# The latch time constant and the minimum bistable supply

A latch stores a bit in the sign of the voltage difference between two nodes. Between the two stored values lies a balance point, from which a small difference grows as $e^{t/\tau}$. We derive $\tau$ for a latch of matched subthreshold inverters, find the supply at which it diverges, and prove that the two stored states merge at that same supply. At each **Predict**, work out an answer before reading on.

## 1. Premises

**Circuit.** Two CMOS inverters form the storage latch of a retention flip-flop in standby. The loop is closed and disconnected from the rest of the flip-flop. One inverter has input $V_2$ and drives node 1; the other has input $V_1$ and drives node 2. The supply $V_{DD}>0$ is constant, and both node voltages, measured from ground, lie between $0$ and $V_{DD}$.

**Temperature.** The temperature $T$ is uniform and constant. The thermal voltage is $u=k_BT/q_e$, with $k_B$ the Boltzmann constant and $q_e$ the elementary charge.

**Transistors.** Each transistor has its source and body on its own rail and obeys the following subthreshold law over the whole voltage range. For an inverter with input $V_{\mathrm{in}}$ and output $V_{\mathrm{out}}$, the n-channel device draws $I_n$ from the output node and the p-channel device delivers $I_p$ to it:

$$
\begin{aligned}
I_n&=I_0\,e^{V_{\mathrm{in}}/(nu)}\left[1-e^{-V_{\mathrm{out}}/u}\right],\\
I_p&=I_0\,e^{(V_{DD}-V_{\mathrm{in}})/(nu)}\left[1-e^{-(V_{DD}-V_{\mathrm{out}})/u}\right].
\end{aligned}\tag{1}
$$

We call each square bracket the drain factor. It vanishes when the drain-source voltage of its transistor is zero.

**Matching.** All four transistors share the same current prefactor $I_0>0$ and the same slope factor $n\ge1$. Neither parameter depends on voltage.

**Charge storage.** Each node has a constant capacitance $C>0$ to the rails, and a constant total capacitance $C_c\ge0$ joins the two nodes. The currents (1) follow the voltages without delay. The model contains no other currents and no noise.

Let $J=I_p-I_n$ be the net current that an inverter sends into its output node, and write $J_1$ and $J_2$ for its values at the two nodes. Kirchhoff's current law gives

$$
\begin{aligned}
C\dot V_1+C_c(\dot V_1-\dot V_2)&=J_1,\\
C\dot V_2+C_c(\dot V_2-\dot V_1)&=J_2,
\end{aligned}\tag{2}
$$

where a dot denotes a time derivative. An *equilibrium* is a pair of voltages with $J_1=J_2=0$. A *state* is an equilibrium to which the latch returns after any sufficiently small disturbance, and the latch is *bistable* when it has two states. These premises set the range of validity of every result below.

## 2. The current of one inverter

> **Predict.** Put both the input and the output at $V_{DD}/2$. What is the net current, and how much flows through each transistor?

The two lines of (1) become equal, so $J=0$. The point $V_1=V_2=V_{DD}/2$ is therefore an equilibrium at every supply; this is the *balance point*. Define

$$
a=\frac{V_{DD}}{2u},\qquad r=e^{-a},\qquad I_m=I_0\exp\left(\frac{V_{DD}}{2nu}\right).\tag{3}
$$

Here $0<r<1$, and $I_m$ is the balance current scale. At balance each transistor carries $I_m(1-r)$, which is the scale multiplied by the drain factor.

Now measure the input and output from mid-supply in units of $u$, by writing $V_{\mathrm{in}}=V_{DD}/2+uy$ and $V_{\mathrm{out}}=V_{DD}/2+ux$. The rails lie at $x=\pm a$. Substitution in (1) gives

$$
I_n=I_m e^{y/n}\left(1-re^{-x}\right),\qquad I_p=I_m e^{-y/n}\left(1-re^{x}\right).\tag{4}
$$

Subtract, and pair the two terms without $r$ and the two terms with $r$:

$$
J(y,x)=-2I_m\left[\sinh\frac{y}{n}+r\sinh\left(x-\frac{y}{n}\right)\right].\tag{5}
$$

This current is odd under a reversal of both arguments: $J(-y,-x)=-J(y,x)$. With scaled node voltages $x_1$ and $x_2$, the currents in (2) are $J_1=J(x_2,x_1)$ and $J_2=J(x_1,x_2)$.

## 3. Two competing conductances

> **Predict.** Raise the input slightly at fixed output, then raise the output slightly at fixed input. Which way does $J$ change in each case? Which change relies on the drain factor?

Raising the input strengthens the n-channel device and weakens the p-channel device, so $J$ falls. Raising the output increases the drain factor of the n-channel device and decreases that of the p-channel device, so $J$ falls again. The second effect comes entirely from the drain factors, because $V_{\mathrm{out}}$ appears nowhere else in (1).

Define the transconductance $g_m=-\partial J/\partial V_{\mathrm{in}}$ and the output conductance $g_o=-\partial J/\partial V_{\mathrm{out}}$, each for the whole inverter. A voltage derivative is $1/u$ times the derivative with respect to the scaled variable, so (5) gives

$$
\begin{aligned}
g_m&=\frac{2I_m}{nu}\left[\cosh\frac{y}{n}-r\cosh\left(x-\frac{y}{n}\right)\right]=\frac{I_n+I_p}{nu},\\
g_o&=\frac{2I_m r}{u}\cosh\left(x-\frac{y}{n}\right).
\end{aligned}\tag{6}
$$

Both are positive between the rails, and both are unchanged when $x$ and $y$ reverse sign together. At the balance point, $x=y=0$,

$$
g_m=\frac{2I_m(1-r)}{nu},\qquad g_o=\frac{2I_m r}{u}.\tag{7}
$$

Along the static transfer curve $J$ stays zero, so $g_m\,dV_{\mathrm{in}}+g_o\,dV_{\mathrm{out}}=0$. The magnitude of the voltage gain at balance is thus

$$
A=\frac{g_m}{g_o}=\frac{1-r}{nr}=\frac{e^{V_{DD}/(2u)}-1}{n}.\tag{8}
$$

## 4. Separating the two modes

> **Predict.** Move node 1 up and node 2 down by equal amounts. Does the coupling capacitance count as $C_c$ or as $2C_c$ per node? What if both nodes move up together?

In the first motion the voltage across $C_c$ changes twice as much as either node voltage, so it counts as $2C_c$. In the second motion that voltage stays constant and $C_c$ drops out. To see this in (2), introduce the differential voltage $v=V_1-V_2$ and the common-mode displacement $w=(V_1+V_2-V_{DD})/2$. Subtracting and adding the two equations gives

$$
C_d\,\dot v=J_1-J_2,\qquad 2C\,\dot w=J_1+J_2,\qquad C_d=C+2C_c.\tag{9}
$$

This defines the effective differential capacitance $C_d$.

Let the nodes move by small amounts $\delta_1$ and $\delta_2$ from an equilibrium at which the two inverters have the same $g_m$ and the same $g_o$. The balance point is such an equilibrium. To first order,

$$
J_1=-g_m\delta_2-g_o\delta_1,\qquad J_2=-g_m\delta_1-g_o\delta_2.
$$

Insert these in (9), with $\delta v=\delta_1-\delta_2$ and $\delta w=(\delta_1+\delta_2)/2$:

$$
C_d\,\frac{d\,\delta v}{dt}=(g_m-g_o)\,\delta v,\qquad C\,\frac{d\,\delta w}{dt}=-(g_m+g_o)\,\delta w.\tag{10}
$$

The common mode decays, since both conductances are positive. In the differential mode they compete: $g_m$ pushes the nodes apart and $g_o$ pulls them together. The equilibrium is therefore stable if $g_m<g_o$ and unstable if $g_m>g_o$.

## 5. The time constant and its divergence

> **Predict.** Use (7) to form $g_m-g_o$. Can this difference vanish at a positive supply, while the transistors still conduct?

It can. Taking out the common factor gives

$$
g_m-g_o=\frac{2I_m}{nu}\left[(1-r)-nr\right]=\frac{2I_m}{nu}\left[1-(1+n)r\right].
$$

In the coefficient $1+n$, the $1$ comes from the reduction of $g_m$ by the drain factor, and the $n$ comes from $g_o$. At the balance point $\delta v=v$, so the first equation of (10) has the solution $v(t)=v(0)\,e^{t/\tau}$ with $\tau=C_d/(g_m-g_o)$. Written out,

$$
\boxed{\;\tau=\frac{n\,u\,C_d}{2I_m\left[1-(1+n)\exp\left(-\dfrac{V_{DD}}{2u}\right)\right]}\;}\tag{11}
$$

The bracket vanishes when $e^{V_{DD}/(2u)}=1+n$, that is, at the supply

$$
\boxed{\;V_{\min}=2u\ln(1+n)\;}\tag{12}
$$

By (8), this is also the supply at which $A=1$. Above it, $\tau$ is positive and a small imbalance grows: the balance point is unstable in one mode and stable in the other, which is what we mean by *metastable*. Below it, $\tau$ is negative and a small imbalance decays with time constant $|\tau|$.

The supply $V_{\min}$ contains neither $I_0$ nor a capacitance, and at fixed $n$ it is proportional to $T$. Since $n\ge1$, it is at least $2u\ln2$.

> **Predict.** Let $\Delta=V_{DD}-V_{\min}$ approach zero from above. Does $\tau$ diverge logarithmically, as $\Delta^{-1/2}$, or as $\Delta^{-1}$? Does the common mode slow down without limit too?

Call the bracket in (11) $\varepsilon$. Because $1+n=e^{V_{\min}/(2u)}$, the two factors that depend on the supply are

$$
\varepsilon=1-e^{-\Delta/(2u)},\qquad I_m=I_0(1+n)^{1/n}\,e^{\Delta/(2nu)}.
$$

Both increase with $\Delta$, so $\tau$ rises monotonically as the supply is lowered towards $V_{\min}$. To leading order, $\varepsilon$ is $\Delta/(2u)$ and $I_m$ is $I_0(1+n)^{1/n}$. Hence

$$
\tau\simeq\frac{n\,u^2C_d}{I_0(1+n)^{1/n}}\;\frac{1}{\Delta},\tag{13}
$$

where $\simeq$ means that the ratio of the two sides tends to one as $\Delta\to0$. The divergence is a simple pole. It arises from the cancellation of two conductances that each remain finite and nonzero.

For the common mode, (7) and (10) give the decay time

$$
\tau_c=\frac{C}{g_m+g_o}=\frac{n\,u\,C}{2I_m\left[1+(n-1)r\right]}.\tag{14}
$$

This bracket is at least one, so $\tau_c$ stays finite at $V_{\min}$.

## 6. Counting the equilibria

> **Predict.** Below $V_{\min}$ the balance point is stable. Does that prove that the latch has one state?

It does not, because (10) describes a small neighbourhood of one equilibrium and leaves open whether others lie farther away. We must find all solutions of $J_1=J_2=0$.

None has a node on a rail: there one transistor has zero drain factor while the other conducts, so $J\ne0$. For $|x|<a$, setting $I_n=I_p$ in (4) gives

$$
e^{2y/n}=\frac{1-re^{x}}{1-re^{-x}}.
$$

Taking the logarithm, the input that holds the output at $x$ is $y=-h(x)$, where

$$
h(x)=\frac n2\ln\frac{1-re^{-x}}{1-re^{x}}=n\sum_{k=1}^{\infty}\frac{r^k}{k}\sinh kx.\tag{15}
$$

The series follows from $-\ln(1-z)=\sum_{k\ge1}z^k/k$, applied to $z=re^{x}$ and $z=re^{-x}$. Both lie between zero and one when $|x|<a$. Equation (15) gives three properties.

1. The function $h$ is odd and strictly increasing, because every term of the series is.
2. The ratio $h(x)/x$ has a positive derivative for $0<x<a$, because each $\sinh(kx)/x$ is a power series in $x^2$ with positive coefficients.
3. This ratio tends to $n\sum_{k\ge1}r^k=nr/(1-r)=1/A$ as $x\to0$. It tends to infinity as $x\to a$, where $1-re^x$ vanishes.

An equilibrium of the latch requires $x_2=-h(x_1)$ and $x_1=-h(x_2)$. Since $h$ is odd, these combine to $x_1=h(h(x_1))$.

> **Predict.** Can an increasing function return $x_1$ after two applications without returning it after one?

It cannot. If $h(x_1)>x_1$, applying $h$ again gives $h(h(x_1))>h(x_1)>x_1$. If $h(x_1)<x_1$, the same argument gives $h(h(x_1))<x_1$. Every equilibrium therefore satisfies

$$
h(x_1)=x_1,\qquad x_2=-x_1.\tag{16}
$$

One solution is the balance point. The others come in pairs $x_1=\pm x_s$, with $x_s>0$ and $h(x_s)/x_s=1$. By properties 2 and 3, the ratio $h(x)/x$ climbs steadily from $1/A$ to infinity, which leaves two cases.

- For $V_{DD}\le V_{\min}$ we have $1/A\ge1$. The ratio exceeds one at every positive $x$, and the balance point is the single equilibrium.
- For $V_{DD}>V_{\min}$ we have $1/A<1$. The ratio passes through one once, and there are three equilibria: $(0,0)$, $(x_s,-x_s)$ and $(-x_s,x_s)$.

> **Predict.** Are the two outer equilibria stable? Compare the slope $h'(x_s)$ with one.

At an outer equilibrium the two inverters have opposite values of both $x$ and $y$. By (6) their conductances are equal, so (10) applies. Differentiating the identity $J(-h(x),x)=0$ gives $g_mh'(x)-g_o=0$, or $h'(x)=g_o/g_m$.

Property 2 says that $h'(x)>h(x)/x$ for positive $x$. At $x_s$ the right side equals one, so $g_o>g_m$, and both modes in (10) decay.

The count is now complete. **Above $V_{\min}$ the latch has two states with a metastable point between them; below $V_{\min}$ it has one state, which holds no bit.** The pole of $\tau$ marks the lower limit of the bistable supplies.

## 7. How the two states merge

> **Predict.** As the supply falls to $V_{\min}$, does the stored differential voltage drop abruptly from a finite value, or shrink continuously to zero?

Start the latch with $x_1=x$ and $x_2=-x$. Because $J$ is odd, $J_2=-J_1$, and (9) keeps $w$ at zero. The motion stays on this line, with $v=2ux$. The differential equation in (9), together with (5), becomes

$$
\dot x=\frac{2I_m}{uC_d}\,f(x),\qquad f(x)=\sinh\frac xn-r\sinh\frac{(1+n)x}{n}.\tag{17}
$$

No linearisation has been made here. The zeros of $f$ between the rails are the equilibria (16). Expanding both hyperbolic sines gives

$$
f(x)=\sum_{k=0}^{\infty}\frac{1-(1+n)^{2k+1}r}{(2k+1)!}\left(\frac xn\right)^{2k+1}.\tag{18}
$$

The first term is $\varepsilon x/n$, and keeping it alone reproduces (11). For $V_{DD}\le V_{\min}$ no coefficient is positive and those beyond the first are negative. Then $\dot x$ has the sign opposite to $x$, so an imbalance of any size on this line decays to zero, even at $V_{\min}$ itself.

At $V_{\min}$, $f$ is negative at any chosen positive $x$. By continuity it remains negative there for small enough $\Delta>0$, while it is positive just above the origin. The root $x_s$ therefore lies below the chosen $x$, which shows that $x_s\to0$ as $\Delta\to0$.

The first two terms of (18) then fix the root to leading order. In the cubic term we may put $r=1/(1+n)$, so that $1-(1+n)^3r$ becomes $-n(n+2)$. The condition $f(x_s)=0$ reads

$$
\frac{\varepsilon}{n}\,x_s\simeq\frac{n+2}{6n^2}\,x_s^3,\qquad\text{so}\qquad x_s^2\simeq\frac{6n\,\varepsilon}{n+2}.
$$

With $\varepsilon\simeq\Delta/(2u)$, the stored differential voltage $v_s=2ux_s$ is

$$
v_s\simeq\sqrt{\frac{12\,n\,u\,\Delta}{n+2}}.\tag{19}
$$

It shrinks continuously, as $\Delta^{1/2}$. Comparison with (13) shows that $\tau v_s^2$ tends to a constant: in this limit, halving the stored voltage goes with a fourfold time constant.

Above $V_{\min}$, separating variables in (17) gives the time for an imbalance to grow from $v_i$ to $v_f$, with $0<v_i<v_f<v_s$:

$$
t=\frac{uC_d}{2I_m}\int_{v_i/(2u)}^{v_f/(2u)}\frac{dx}{f(x)}.\tag{20}
$$

With the linear term of $f$ alone, this reduces to $t_{\mathrm{lin}}=\tau\ln(v_f/v_i)$.

## 8. A retention latch in standby

Take a standby supply of 150 mV and a temperature of 400 K. The assumed model parameters are $n=$ 1.5, $I_0=$ 100 pA at this temperature, $C=$ 0.6 fF and $C_c=$ 0.2 fF. All results below belong to this model latch.

**Bistability.** The thermal voltage is 34.5 mV, and (12) gives $V_{\min}=$ 63.2 mV. The standby supply lies 86.8 mV above this limit, so the latch has two states. The positive root of $f$ is $x_s=$ 2.12, which puts the nodes at 147.9 mV and 2.1 mV.

**Time constants.** Equation (3) gives $r=$ 0.114 and $I_m=$ 427 pA. From (7), $g_m=$ 14.6 nA/V and $g_o=$ 2.81 nA/V, so the gain at balance is 5.21. With $C_d=$ 1 fF and $\varepsilon=$ 0.716, equation (11) yields

$\tau=$ **84.6 ns**.

The common-mode decay time (14) is 34.4 ns.

**Leaving the balance point.** For growth from 1 mV to 100 mV with $w=0$, the linear law gives $t_{\mathrm{lin}}=$ 390 ns. Here $(1+n)^3r=$ 1.77 exceeds one, so every term of (18) after the first is negative and the growth is slower than the linear law says. The integral (20) gives 401 ns.

> **Predict.** Lower the standby supply at fixed temperature until it is just above $V_{\min}$. Which contributes more to the rise of $\tau$, the fall of $I_m$ or the fall of $\varepsilon$?

The table uses (11) for $\tau$ and the root of $f$ for $v_s$.

| $V_{DD}$ (mV) | $I_m$ (pA) | $\varepsilon$ | $\tau$ (ns) | $v_s$ (mV) |
|---|---|---|---|---|
| 150 | 427 | 0.716 | 84.6 | 146 |
| 100 | 263 | 0.414 | 237 | 86.8 |
| 75 | 207 | 0.158 | 794 | 46.9 |
| 65 | 187 | 0.0262 | 5260 | 18.1 |

From the first row to the last, $I_m$ falls by a factor of 2.28 and $\varepsilon$ by a factor of 27.3. Their product is the factor of 62.1 by which $\tau$ rises, and the larger contribution comes from $\varepsilon$. In the last row $\Delta=$ 1.83 mV, and the limiting laws (13) and (19) give $\tau\approx$ 5280 ns and $v_s\approx$ 18.0 mV, each within one percent of the tabulated value.

As the supply falls towards $V_{\min}$, $\tau$ joins the simple pole (13), a straight line of slope $-1$ on logarithmic axes, while the common-mode time $\tau_c$ levels off at 70.2 ns. The plot shows both time constants against $\Delta=V_{DD}-V_{\min}$ for the model latch, with $T=$ 400 K, $n=$ 1.5, $I_0$ and the capacitances held fixed. The points are the four rows of the table.

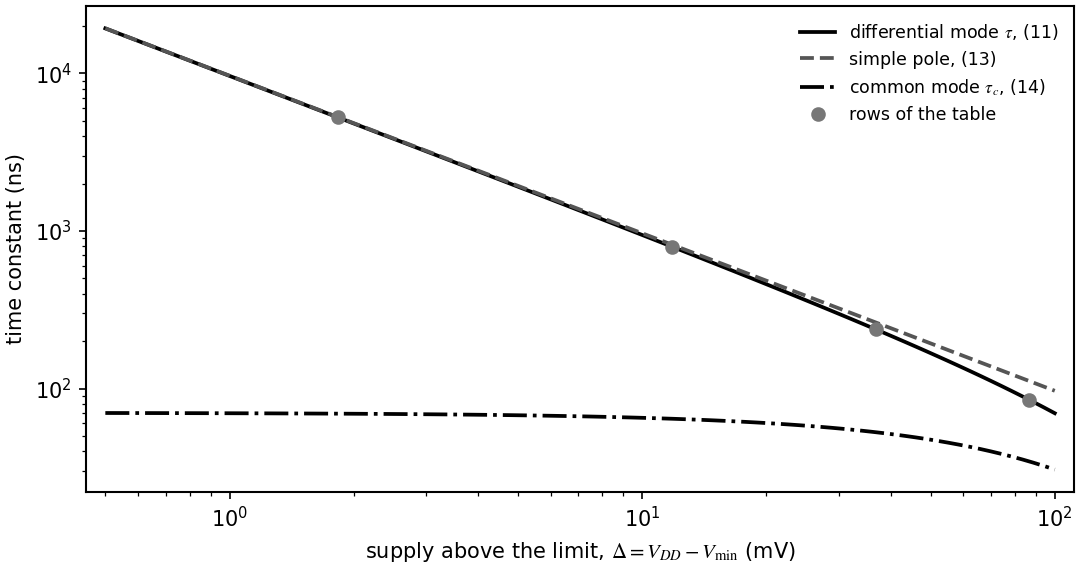

